\section*{The doping ceiling set by band-to-band tunnelling in the node junction}

\subsection*{The cell and the premises}

The storage node of a DRAM cell is a capacitor electrode joined to an $n^+$ region in a $p$-type body. Charge that crosses this junction is lost from the stored level. The quantity to be bounded is the acceptor density $N$ of the body, given that the leakage current density must not exceed an allowed value $J_a>0$.

The elementary charge is $q>0$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity of the semiconductor. The node is written to the voltage $V$ at time $t=0$ and has the voltage $v(t)$ afterwards. The body is held at $-V_{bb}$, so that $V_{bb}\ge 0$ is the \emph{magnitude} of the back bias. Current densities are magnitudes per unit junction area. The premises are these.

\begin{itemize}
\item[P1.] The junction is planar and abrupt, with area $A$ and the same $\varepsilon$ on both sides. The donor density $N_D$ of the node and the acceptor density $N$ of the body are uniform and fully ionised. The junction is one-sided, which means the limit $N/N_D\to0$.
\item[P2.] The depletion approximation holds. Inside the depletion layer the charge is that of the ionised dopants, and outside it the semiconductor is neutral and free of field. Both regions are thick enough to contain the layer, and the layer follows $v(t)$ without delay.
\item[P3.] The built-in voltage $V_{bi}>0$ is a fixed parameter, independent of $N$.
\item[P4.] Under reverse bias the band-to-band tunnelling current density depends on the peak field $F_m$ of the junction as
\begin{equation}\label{eq:law}
J=J_0\exp\left(-\frac{B}{F_m}\right),
\end{equation}
where the current density $J_0$ and the field $B$ are positive constants, independent of doping and bias.
\item[P5.] The total node capacitance $C$ is constant. The stored level is readable until it has fallen by $\Delta V$, and the junction stays reverse biased over this range: $V-\Delta V+V_{bb}>0$.
\item[P6.] Any other leakage path also drains the node. Unless such a path is mentioned, tunnelling acts alone.
\end{itemize}

\subsection*{Step 1: the potential drop across the junction}

\paragraph{Predict.} The body is made more negative while the node voltage is kept fixed. Does the potential drop across the depletion layer rise or fall, and with which sign does $V_{bi}$ enter it?

\paragraph{Answer.} With no applied bias the $n$ side lies higher in electrostatic potential than the $p$ side by $V_{bi}$. The terminals add the difference $v-(-V_{bb})$ in the same direction. By P2 no potential is dropped in the neutral regions, so the whole sum falls across the depletion layer:
\begin{equation}\label{eq:U}
U=v+V_{bb}+V_{bi}.
\end{equation}
A more negative body therefore raises the drop. Its values at the beginning and at the end of the readable range are
\begin{equation}\label{eq:U12}
U_1=V+V_{bb}+V_{bi},\qquad U_2=U_1-\Delta V,
\end{equation}
and P3 and P5 give $U_1>U_2>0$.

\subsection*{Step 2: the peak field}

\paragraph{Predict.} The body doping is multiplied by four at fixed $U$. By what factors do the depletion width and the peak field change?

\paragraph{Answer.} Let $z$ run from the node into the body, with the junction at $z=0$ and the depletion layer in $-w<z<W$. The charge density is $+qN_D$ for $z<0$ and $-qN$ for $z>0$. Gauss's law makes the slope of the field $F(z)$ equal to the charge density divided by $\varepsilon$. There is no sheet charge at $z=0$, so the field is continuous there. It rises on the left and falls on the right, and its value at $z=0$ is the peak $F_m$:
\begin{equation}\label{eq:profile}
F(z)=
\begin{cases}
F_m+qN_Dz/\varepsilon, & -w\le z\le 0,\\
F_m-qNz/\varepsilon, & 0\le z\le W.
\end{cases}
\end{equation}
By P2 the field vanishes at both edges, which fixes the widths:
\begin{equation}\label{eq:widths}
w=\frac{\varepsilon F_m}{qN_D},\qquad W=\frac{\varepsilon F_m}{qN}.
\end{equation}
The potential drop is the integral of the field, here the area of a triangle of height $F_m$ and base $w+W$:
\begin{equation}\label{eq:area}
U=\int_{-w}^{W}F\,dz=\frac{F_m(w+W)}{2}
=\frac{\varepsilon F_m^2}{2qN}\left(1+\frac{N}{N_D}\right).
\end{equation}
In the one-sided limit of P1 the bracket becomes 1. Solving for $F_m$ and inserting the result in Eq.~\eqref{eq:widths} gives
\begin{equation}\label{eq:Fm}
F_m=\sqrt{\frac{2qNU}{\varepsilon}},\qquad W=\sqrt{\frac{2\varepsilon U}{qN}}.
\end{equation}
Four times the doping thus halves the width and doubles the peak field. The triangle keeps its area $U$ while it becomes narrower and taller.

\subsection*{Step 3: from a current limit to a field limit}

\paragraph{Predict.} Solve $J\le J_a$ for $F_m$. Does every positive value of $J_a$ restrict the field?

\paragraph{Answer.} Divide Eq.~\eqref{eq:law} by $J_0$ and take the natural logarithm. The logarithm is increasing and preserves the inequality, so $J\le J_a$ is equivalent to $-B/F_m\le\ln(J_a/J_0)$. Multiplication by $-1$ reverses the direction:
\begin{equation}\label{eq:Lambda}
\frac{B}{F_m}\ge\Lambda,\qquad \Lambda\equiv\ln\frac{J_0}{J_a}.
\end{equation}
If $J_a\ge J_0$, then $\Lambda\le0$, and the positive quantity $B/F_m$ satisfies this condition at every field. In that case there is no restriction, because Eq.~\eqref{eq:law} stays below $J_0$. From here on we require
\begin{equation}\label{eq:cond}
J_a<J_0,
\end{equation}
so that $\Lambda>0$. Multiplying Eq.~\eqref{eq:Lambda} by the positive number $F_m/\Lambda$ then gives the allowed field $F_a$:
\begin{equation}\label{eq:Fa}
F_m\le F_a\equiv\frac{B}{\Lambda}.
\end{equation}

\subsection*{Step 4: from the field limit to the doping ceiling}

\paragraph{Predict.} The limit has to hold during the whole storage interval. At which moment is it hardest to meet, and with what power does $\Lambda$ appear in the bound on $N$?

\paragraph{Answer.} Tunnelling moves electrons from the valence band on the body side to the conduction band on the node side. The node gains negative charge, so $v$ and $U$ fall. By Eq.~\eqref{eq:Fm} the peak field falls with them, and by Eq.~\eqref{eq:law} so does the current. The limit therefore holds throughout if and only if it holds just after writing, when $U=U_1$.

Both sides of Eq.~\eqref{eq:Fa} are positive, so squaring gives an equivalent inequality. With Eq.~\eqref{eq:Fm} at $U=U_1$ it reads
\begin{equation}\label{eq:squared}
\frac{2qNU_1}{\varepsilon}\le\frac{B^2}{\Lambda^2}.
\end{equation}
Multiply by $\varepsilon/(2qU_1)$ and write out $U_1$ and $\Lambda$. The result is the doping ceiling
\begin{equation}\label{eq:ceiling}
\boxed{\,N\le N_{\max}=\frac{\varepsilon B^2}{2q\,(V+V_{bb}+V_{bi})\,[\ln(J_0/J_a)]^2}\,}
\end{equation}
under P1--P6 and the condition $J_a<J_0$. That condition has to accompany the formula, because the square no longer shows the sign of the logarithm. Premise P3 makes the right-hand side independent of $N$; if $V_{bi}$ is allowed to depend on $N$, the same inequality is an implicit condition on the doping.

\paragraph{Predict.} A second leakage path is added. Is Eq.~\eqref{eq:ceiling} still necessary for the total leakage to stay within $J_a$? Is it still sufficient?

\paragraph{Answer.} Each step from $J\le J_a$ to Eq.~\eqref{eq:ceiling} is reversible, so for tunnelling alone the ceiling is both necessary and sufficient. Let the second path add $J'\ge0$, referred to the same area. Then $J+J'\le J_a$ implies $J\le J_a$, and the ceiling remains necessary. It is no longer sufficient: at $N=N_{\max}$ tunnelling takes the whole allowance just after writing, and any $J'>0$ exceeds it. The total leakage stays within $J_a$ \emph{only if} $N\le N_{\max}$.

\subsection*{Step 5: the allowance set by a retention target}

\paragraph{Predict.} The level must remain readable for a target time $t_a$. Which constant current would use up the margin in just that time?

\paragraph{Answer.} By P5 the node can lose the charge $C\Delta V$. A constant current $AJ_a$ removes the charge $AJ_at_a$ in the time $t_a$. Equating the two charges defines the allowance that we assign to the target:
\begin{equation}\label{eq:Ja}
J_a=\frac{C\,\Delta V}{A\,t_a}.
\end{equation}
Inserting this in the definition of $\Lambda$ gives
\begin{equation}\label{eq:t0}
\Lambda=\ln\frac{t_a}{t_0},\qquad t_0\equiv\frac{C\,\Delta V}{AJ_0}.
\end{equation}
Here $t_0$ is the time in which the current density $J_0$ would use up the margin, and condition~\eqref{eq:cond} becomes $t_a>t_0$. Capacitance, margin, area and target all enter the ceiling through this one logarithm.

\subsection*{Step 6: the retention time of the discharging node}

\paragraph{Predict.} A cell is doped at $N=N_{\max}$, with $J_a$ taken from Eq.~\eqref{eq:Ja}. Is its retention time shorter than $t_a$, equal to it, or longer?

\paragraph{Answer.} Define the tunnelling exponent $s$ and a constant $K$ by
\begin{equation}\label{eq:s}
s\equiv\frac{B}{F_m}=\sqrt{\frac{K}{NU}},\qquad K\equiv\frac{\varepsilon B^2}{2q},
\end{equation}
where Eq.~\eqref{eq:Fm} has been used. In this notation $N_{\max}=K/(U_1\Lambda^2)$. Since $dU=dv$, conservation of charge on the node reads
\begin{equation}\label{eq:ode}
C\,\frac{dU}{dt}=-AJ_0\,e^{-s}.
\end{equation}
The retention time $t_r$ is the time in which $U$ falls from $U_1$ to $U_2$. Separating the variables gives
\begin{equation}\label{eq:tr}
t_r(N)=\frac{C}{AJ_0}\int_{U_2}^{U_1}e^{s}\,dU
=t_0\,\frac{1}{\Delta V}\int_{U_2}^{U_1}\exp\sqrt{\frac{K}{NU}}\;dU .
\end{equation}
Thus $t_r$ is $t_0$ times the average of $e^s$ over the readable range. At $N=N_{\max}$ the exponent equals $\Lambda$ at $U_1$ and exceeds $\Lambda$ at every smaller $U$. The average then exceeds $e^\Lambda$, and $t_r>t_0e^\Lambda=t_a$. The cell holds its level longer than the target, because its leakage starts at the allowance and then falls.

\paragraph{Predict.} How far above $N_{\max}$ can the doping go before the target is missed? Look for a bound that needs no integration.

\paragraph{Answer.} Choose $N=N_{\max}U_1/U_2$. By Eq.~\eqref{eq:s} the exponent now equals $\Lambda$ at $U_2$ and is smaller than $\Lambda$ at every larger $U$, so $t_r<t_a$. The integrand of Eq.~\eqref{eq:tr} is continuous and strictly decreasing in $N$, and hence so is $t_r$. There is consequently one doping $N_r$ with $t_r(N_r)=t_a$, and it lies between the two values just tried:
\begin{equation}\label{eq:bracket}
N_{\max}<N_r<N_{\max}\,\frac{U_1}{U_2}=N_{\max}\left(1+\frac{\Delta V}{U_2}\right).
\end{equation}
With tunnelling alone, the ceiling on the current guarantees the retention target. The doping at which the target is just met exceeds that ceiling by a fraction smaller than $\Delta V/U_2$.

\paragraph{Predict.} To locate $N_r$ within these bounds we need the integral itself. Which substitution removes the square root from the exponent?

\paragraph{Answer.} Take $s$ as the variable. Then $U=K/(Ns^2)$ and $dU=-2K\,ds/(Ns^3)$. The limits $U_1$ and $U_2$ become $s_1=\sqrt{K/(NU_1)}$ and $s_2=\sqrt{K/(NU_2)}$, with $s_2>s_1$. The minus sign is absorbed by exchanging the limits:
\begin{equation}\label{eq:sub}
t_r=\frac{CK}{AJ_0N}\int_{s_1}^{s_2}\frac{2e^s}{s^3}\,ds .
\end{equation}
Let $\mathrm{Ei}(s)$ be the exponential integral, whose derivative is $e^s/s$. Two integrations by parts give
\begin{equation}\label{eq:parts}
\int\frac{2e^s}{s^3}\,ds=-\frac{e^s}{s^2}+\int\frac{e^s}{s^2}\,ds
=-\frac{e^s}{s^2}-\frac{e^s}{s}+\mathrm{Ei}(s)
\end{equation}
up to a constant, and therefore
\begin{equation}\label{eq:closed}
t_r=\frac{CK}{AJ_0N}\,\bigl[G(s_2)-G(s_1)\bigr],\qquad
G(s)\equiv\mathrm{Ei}(s)-e^s\left(\frac1s+\frac1{s^2}\right).
\end{equation}
The doping $N_r$ is the root of $t_r(N)=t_a$ with this expression.

\subsection*{Step 7: how the ceiling responds to the target}

\paragraph{Predict.} Suppose that $\Lambda$ is much larger than 2. Does the leakage respond strongly or weakly to the doping? What follows for the response of the ceiling to the target?

\paragraph{Answer.} Equation~\eqref{eq:law} gives $\ln J=\ln J_0-s$, and $s$ is proportional to $N^{-1/2}$ at fixed $U$. Hence
\begin{equation}\label{eq:slope}
\frac{\partial\ln J}{\partial\ln N}=\frac{s}{2},
\end{equation}
which equals $\Lambda/2$ for a freshly written cell at the ceiling. Conversely, $N_{\max}$ is proportional to $\Lambda^{-2}$, and $d\Lambda=d\ln t_a$ by Eq.~\eqref{eq:t0}, so
\begin{equation}\label{eq:inverse}
\frac{d\ln N_{\max}}{d\ln t_a}=-\frac{2}{\Lambda}.
\end{equation}
The two slopes are reciprocal in magnitude. For large $\Lambda$ the leakage responds strongly to the doping, and the ceiling responds weakly to the target.

Now take a long target $t_L$ and a short target $t_S$, with $t_L>t_S>t_0$, for cells that agree in every parameter but the doping. Their logarithms are related by $\Lambda_S=\Lambda_L-\ln(t_L/t_S)$. The factor $K/U_1$ cancels from the ratio of the ceilings:
\begin{equation}\label{eq:ratio}
\frac{N_{\max,S}}{N_{\max,L}}=\left(\frac{\Lambda_L}{\Lambda_S}\right)^2
=\left[1-\frac{\ln(t_L/t_S)}{\Lambda_L}\right]^{-2}.
\end{equation}
This ratio is independent of $\varepsilon$, of $B$ and of $U_1$.

\subsection*{Numerical illustration}

A node of $C=10\ \mathrm{fF}$ is to meet either a target $t_L=64\ \mathrm{ms}$ or an embedded-memory target $t_S=40\ \mu\mathrm{s}$. All other inputs are assumed parameters of a model junction, and the results are those of this model. For the semiconductor we assume $\varepsilon_r=12$, $B=20\ \mathrm{MV/cm}$, $J_0=1.0 \times 10^{6}\ \mathrm{A/cm^2}$ and $V_{bi}=1.0\ \mathrm{V}$. For the cell we assume $A=0.01\ \mu\mathrm{m}^2$, $V=1.0\ \mathrm{V}$, $V_{bb}=0.5\ \mathrm{V}$ and $\Delta V=0.2\ \mathrm{V}$.

Equation~\eqref{eq:U12} gives $U_1=2.5\ \mathrm{V}$ and $U_2=2.3\ \mathrm{V}$. The node may lose $C\Delta V=2.0\ \mathrm{fC}$, and Eq.~\eqref{eq:t0} gives $t_0=20\ \mathrm{ps}$. Both targets exceed $t_0$, so each sets a ceiling.

\paragraph{Predict.} The embedded target allows $1600$ times as much current. Estimate from Eq.~\eqref{eq:ratio} how many times as much doping it allows.

\paragraph{Answer.} Equations~\eqref{eq:Ja}, \eqref{eq:Lambda}, \eqref{eq:Fa} and \eqref{eq:ceiling}, taken in this order, lead from the target to the ceiling. The width follows from Eq.~\eqref{eq:Fm}, and the retention time and $N_r$ follow from Eq.~\eqref{eq:closed}.

\begin{center}
\begin{tabular}{lcc}
\hline
Target $t_a$ & $64\ \mathrm{ms}$ & $40\ \mu\mathrm{s}$ \\
\hline
Allowed current $AJ_a$ & $31.25\ \mathrm{fA}$ & $50\ \mathrm{pA}$ \\
$J_a$ in $\mathrm{A/cm^2}$ & $3.125 \times 10^{-4}$ & $0.500$ \\
$\Lambda$ & $21.89$ & $14.51$ \\
$F_a$ in $\mathrm{MV/cm}$ & $0.914$ & $1.38$ \\
$N_{\max}$ in $\mathrm{cm^{-3}}$ & $1.11 \times 10^{18}$ & $2.52 \times 10^{18}$ \\
$W$ at $N_{\max}$ and $U_1$, in nm & $54.7$ & $36.3$ \\
$t_r$ at $N_{\max}$ & $105\ \mathrm{ms}$ & $55.0\ \mu\mathrm{s}$ \\
$N_r$ in $\mathrm{cm^{-3}}$ & $1.16 \times 10^{18}$ & $2.63 \times 10^{18}$ \\
$N_{\max}U_1/U_2$ in $\mathrm{cm^{-3}}$ & $1.20 \times 10^{18}$ & $2.74 \times 10^{18}$ \\
\hline
\end{tabular}
\end{center}

In both columns the retention time at the ceiling exceeds the target, as Step 6 requires. The doping $N_r$ lies $4.5$ per cent above $N_{\max}$ for the long target and $4.4$ per cent above it for the short one, within the bound of $8.7$ per cent from Eq.~\eqref{eq:bracket}.

The slow fall of the ceiling, only as $[\ln(t_a/t_0)]^{-2}$, stands out when $N_{\max}$ is plotted against the target on a logarithmic time axis, with $U_1=2.5\ \mathrm{V}$, $U_2=2.3\ \mathrm{V}$ and $t_0=20\ \mathrm{ps}$ held fixed. The doping $N_r$ that just meets the target follows it closely and stays about midway between $N_{\max}$ and $N_{\max}U_1/U_2$ over the whole range. The vertical lines mark the two targets of the table.

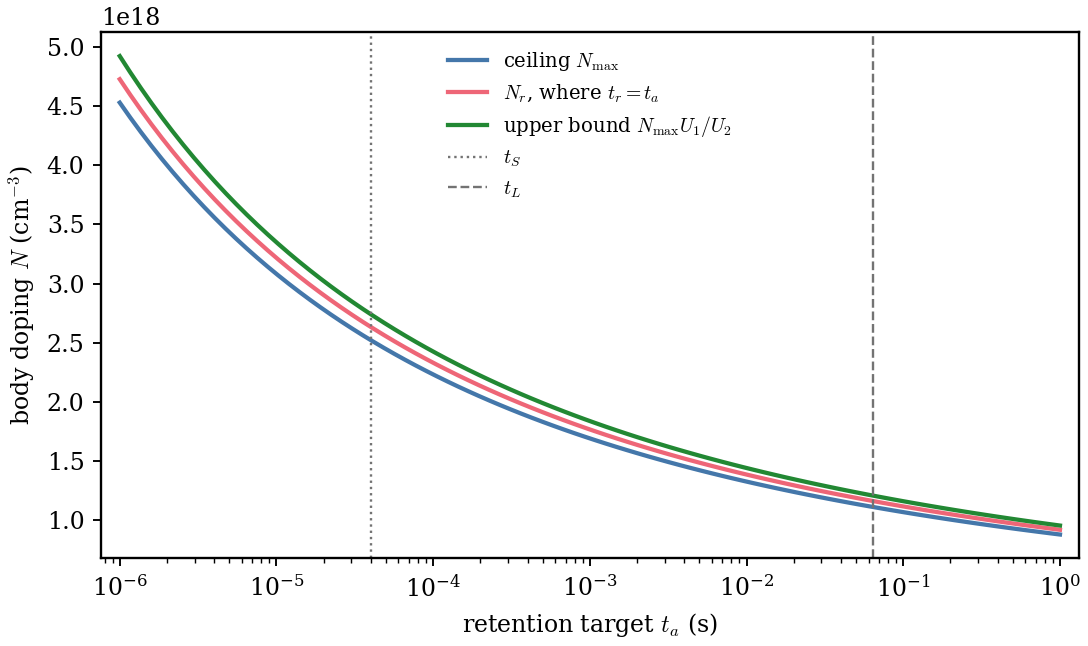

At the ceiling for the long target the slope in Eq.~\eqref{eq:slope} is $10.9$. Doubling the doping from that value lowers the exponent from $\Lambda_L$ to $\Lambda_L/\sqrt2$ and multiplies the initial leakage by $\exp[\Lambda_L(1-1/\sqrt2)]=610$. Shortening the target from $64\ \mathrm{ms}$ to $40\ \mu\mathrm{s}$ lowers $\Lambda$ by $\ln(t_L/t_S)=7.38$. By Eq.~\eqref{eq:ratio}, an allowed current $1600$ times as large thus raises the doping ceiling of the model by a factor of $2.28$, from $1.11 \times 10^{18}\ \mathrm{cm^{-3}}$ to $2.52 \times 10^{18}\ \mathrm{cm^{-3}}$.